# Square-root allocation: several treatments against one control

## 1. Premises and notation

- One control (index 0) and $k\ge 1$ treatments (index $i=1,\dots,k$).
- The control gets $n_0$ wafers and each treatment gets $n$ wafers. The total is fixed:
$$N=n_0+kn .$$
- Each wafer yields one number, $y_{ij}=\mu_i+e_{ij}$, where $i$ is the group and $j$ the wafer within it.
- The errors have mean zero, the same variance $\sigma^2$ in every group, and are uncorrelated between wafers.
- Group means are written $\bar y_i$. The quantities of interest are the differences $\mu_i-\mu_0$, estimated by $d_i=\bar y_i-\bar y_0$.

No normal distribution is needed. In sections 2 to 6 the group sizes are treated as positive real numbers; section 7 returns to whole wafers.

**Claim.** Among all such designs, the variance of every $d_i$ is smallest when
$$\frac{n_0}{n}=\sqrt{k}.$$

## 2. Variance of one difference

The estimator is unbiased, because $E\,\bar y_i=\mu_i$ and $E\,\bar y_0=\mu_0$.

A treatment mean is a sum of $n$ uncorrelated terms, each divided by $n$:
$$\operatorname{Var}\bar y_i=\frac{1}{n^2}\,n\sigma^2=\frac{\sigma^2}{n},\qquad \operatorname{Var}\bar y_0=\frac{\sigma^2}{n_0}.$$

The two means use different wafers, so their covariance is zero and the variances add:
$$V\equiv\operatorname{Var}d_i=\sigma^2\left(\frac1n+\frac1{n_0}\right).$$

The right-hand side does not contain $i$. All $k$ differences share the same variance, so a design that minimises one minimises all of them.

## 3. Minimisation

Let $r=n_0/n$. The constraint $N=n(k+r)$ gives
$$n=\frac{N}{k+r},\qquad n_0=\frac{rN}{k+r}.$$

Insert both into $V$:
$$V=\frac{\sigma^2}{N}(k+r)\left(1+\frac1r\right)=\frac{\sigma^2}{N}\left(k+1+r+\frac kr\right).$$

Complete the square in the terms that depend on $r$:
$$r+\frac kr=2\sqrt k+\frac{(r-\sqrt k)^2}{r}.$$

Since $k+1+2\sqrt k=(1+\sqrt k)^2$,
$$V=\frac{\sigma^2}{N}\left[(1+\sqrt k)^2+\frac{(r-\sqrt k)^2}{r}\right].$$

The first term in the bracket is fixed. The second is non-negative for $r>0$ and vanishes at $r=\sqrt k$ and nowhere else. Hence the minimum is global and unique:
$$\boxed{\;\frac{n_0}{n}=\sqrt k,\qquad V_{\min}=\frac{\sigma^2(1+\sqrt k)^2}{N}\;}$$

The group sizes at the minimum are
$$n^*=\frac{N}{k+\sqrt k},\qquad n_0^*=\frac{N}{1+\sqrt k}.$$

**Reading the result.** Moving wafers into the control helps all $k$ differences at once, but each treatment then loses wafers. Per unit added to $n_0$, the term $1/n_0$ falls at the rate $1/n_0^2$. Each treatment loses $1/k$ of a unit, so $1/n$ rises at the rate $1/(kn^2)$. The two rates balance when $n_0^2=kn^2$, which is the boxed ratio.

## 4. Comparison with equal groups

Equal groups mean $r=1$, with variance
$$V_{\rm eq}=\frac{2(k+1)\sigma^2}{N}.$$

Divide by $V_{\min}$:
$$\frac{V_{\rm eq}}{V_{\min}}=\frac{2(k+1)}{(1+\sqrt k)^2}=1+\left(\frac{\sqrt k-1}{\sqrt k+1}\right)^2 .$$

The fraction in the last bracket equals $1-2/(\sqrt k+1)$. It is zero at $k=1$ and rises towards 1 as $k$ grows. The variance ratio therefore starts at 1 and rises towards 2.

**Symmetry.** The sum $r+k/r$ is unchanged when $r$ is replaced by $k/r$. Thus $V(r)=V(k/r)$. In particular, $r=k$, which puts half of all wafers into the control, gives the same variance as equal groups. For $k>1$, every ratio strictly between 1 and $k$ does better than equal groups, because
$$(k+1)-\left(r+\frac kr\right)=\frac{(r-1)(k-r)}{r}>0\qquad(1<r<k).$$

Each curve dips to its minimum at $r=\sqrt k$ and climbs back at $r=k$ to the height it has for equal groups, and this height is greater for larger $k$. Plotted is $V/V_{\min}$ against $r$ for $k=2$, 4 and 9, with $N$ and $\sigma$ held fixed along each curve. On the logarithmic axis the symmetry $V(r)=V(k/r)$ appears as a mirror symmetry about the minimum.

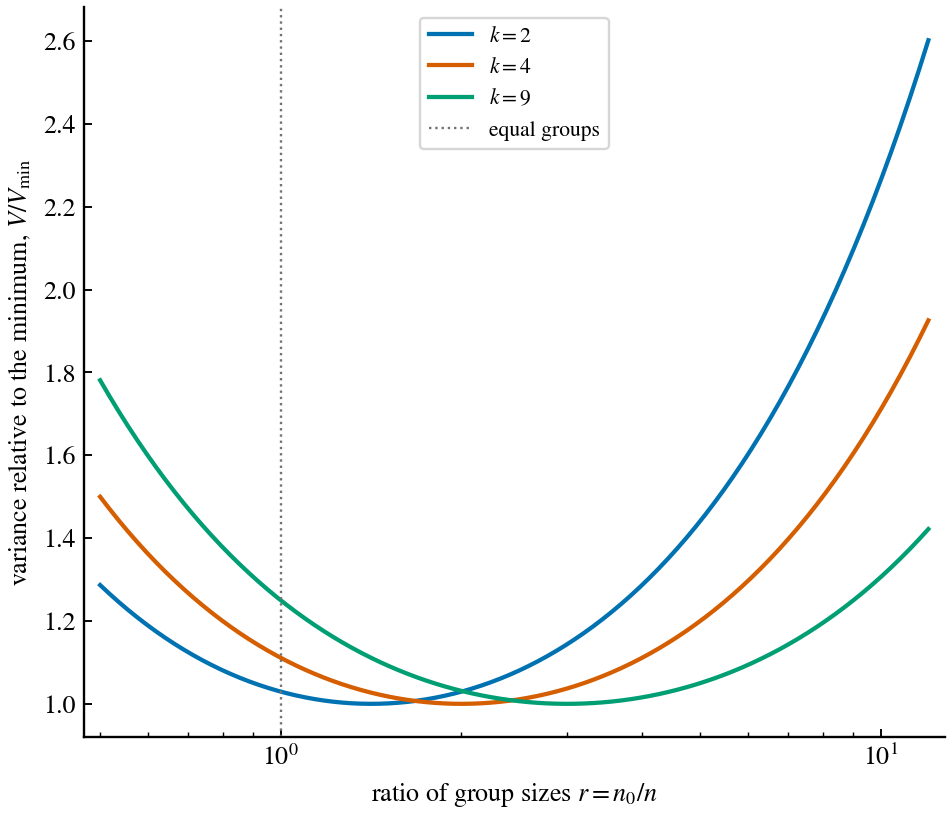

## 5. Why the treatments get equal numbers

Now let treatment $i$ have its own size $n_i$, with $\sum_i n_i=N-n_0$. A single difference can then be favoured: a wafer moved from treatment 2 to treatment 1 lowers $\operatorname{Var}d_1$ and raises $\operatorname{Var}d_2$. The claim for "every" difference thus rests on the common size $n$. Two criteria that treat the differences alike lead back to that common size.

Start from the identity
$$\Big(\sum_i n_i\Big)\Big(\sum_i\frac1{n_i}\Big)=k^2+\sum_{i<j}\frac{(n_i-n_j)^2}{n_in_j}.$$

It follows by multiplying out: the diagonal terms give $k$, and each of the $k(k-1)/2$ pairs gives
$$\frac{n_i}{n_j}+\frac{n_j}{n_i}=2+\frac{(n_i-n_j)^2}{n_in_j}.$$

The average variance over the $k$ differences therefore obeys
$$\frac1k\sum_i\operatorname{Var}d_i=\sigma^2\left(\frac1{n_0}+\frac1k\sum_i\frac1{n_i}\right)\ge\sigma^2\left(\frac1{n_0}+\frac{k}{N-n_0}\right),$$
with equality when all $n_i$ are equal, and in no other case. The right-hand side is $V$ with $n=(N-n_0)/k$, and section 3 bounds it below by $V_{\min}$. So the square-root design minimises the average variance.

It also minimises the largest variance. The largest is at least the average, hence at least $V_{\min}$, and the square-root design attains this value.

## 6. Two consequences

**Differences between treatments.** For $i\ne j$,
$$\operatorname{Var}(\bar y_i-\bar y_j)=\frac{2\sigma^2}{n}=\frac{2\sigma^2(k+r)}{N}.$$
This grows with $r$. For $k>1$, the gain against the control is paid for by a larger variance between treatments, by the factor $(k+\sqrt k)/(k+1)$ relative to equal groups.

**Unknown $\sigma$.** Pool the squared deviations within groups:
$$s^2=\frac{1}{N-k-1}\sum_{i=0}^{k}\sum_j(y_{ij}-\bar y_i)^2,\qquad N>k+1.$$
In a group of size $m$ with mean error $\bar e$, the sum of squares is $\sum_j e_j^2-m\bar e^2$. Its expectation is $m\sigma^2-\sigma^2=(m-1)\sigma^2$. Summing over the $k+1$ groups gives $(N-k-1)\sigma^2$, so $E\,s^2=\sigma^2$ for every split. The estimated variance $s^2(1/n+1/n_0)$ has expectation $V$, and the same ratio minimises it.

## 7. Whole wafers

Keep all $N$ wafers in use and let $n$ be a whole number, with $n\ge1$ and $n_0=N-kn\ge1$. Define
$$g(n)=\frac{V}{\sigma^2}=\frac1n+\frac1{N-kn}.$$

For real $n$ between 0 and $N/k$,
$$g''(n)=\frac{2}{n^3}+\frac{2k^2}{(N-kn)^3}>0 .$$

So $g$ falls up to $n^*$ and rises beyond it. When the whole numbers on either side of $n^*$ are both allowed, the best whole $n$ is one of these two; if $n^*$ is itself whole, it is the best.

To choose between neighbours, move one control wafer into each treatment, which requires $n_0>k$:
$$g(n)-g(n+1)=\frac{1}{n(n+1)}-\frac{k}{n_0(n_0-k)} .$$
The move lowers the variance exactly when
$$n_0(n_0-k)>k\,n(n+1).$$

## 8. Illustration: two barrier films against a TaN baseline

**Model.** Two candidate copper barrier films, A and B, are each compared with a TaN baseline, so $k=2$. There are 24 wafers in total. The response is the breakdown voltage of a comb of copper lines, averaged over each wafer. Its wafer-to-wafer standard deviation is assumed to be $\sigma=$ 0.8 V in all three groups, with uncorrelated errors. The results below belong to this model.

**Real-valued optimum.** The formulas of section 3 give $n^*=$ 7.03 wafers per film and $n_0^*=$ 9.94 baseline wafers, at the ratio $\sqrt2=$ 1.414.

**Whole wafers.** The candidates next to $n^*$ are $n=$ 7 and $n=$ 8. The table adds the next smaller size.

| Wafers per film, $n$ | Baseline wafers, $n_0$ | $n_0/n$ | $V/\sigma^2$ | Standard error $\sqrt V$ in V |
|---|---|---|---|---|
| 6 | 12 | 2 | 0.2500 | 0.4000 |
| 7 | 10 | 1.43 | 0.2429 | 0.3942 |
| 8 | 8 | 1 | 0.2500 | 0.4000 |

The middle row has the smallest variance. The neighbour test agrees:

- From the first row to the second, $n_0(n_0-k)=$ 120 exceeds $kn(n+1)=$ 84, so the move helps.
- From the second row to the third, 80 is less than 112, so the move hurts.

The first and third rows have equal variances, as the symmetry $V(r)=V(k/r)$ requires for the ratios 2 and 1.

**Gain and price.** Equal groups have a variance 2.94 % above that of the chosen design. To reach at least its precision with equal groups, each group needs 9 wafers, or 27 in total. In return, the standard error of the difference between films A and B is 0.428 V, against 0.400 V for equal groups of the original total.

**Result.** Assign 7 wafers to film A, 7 to film B and 10 to the TaN baseline. Each film-baseline difference then has a standard error of 0.394 V.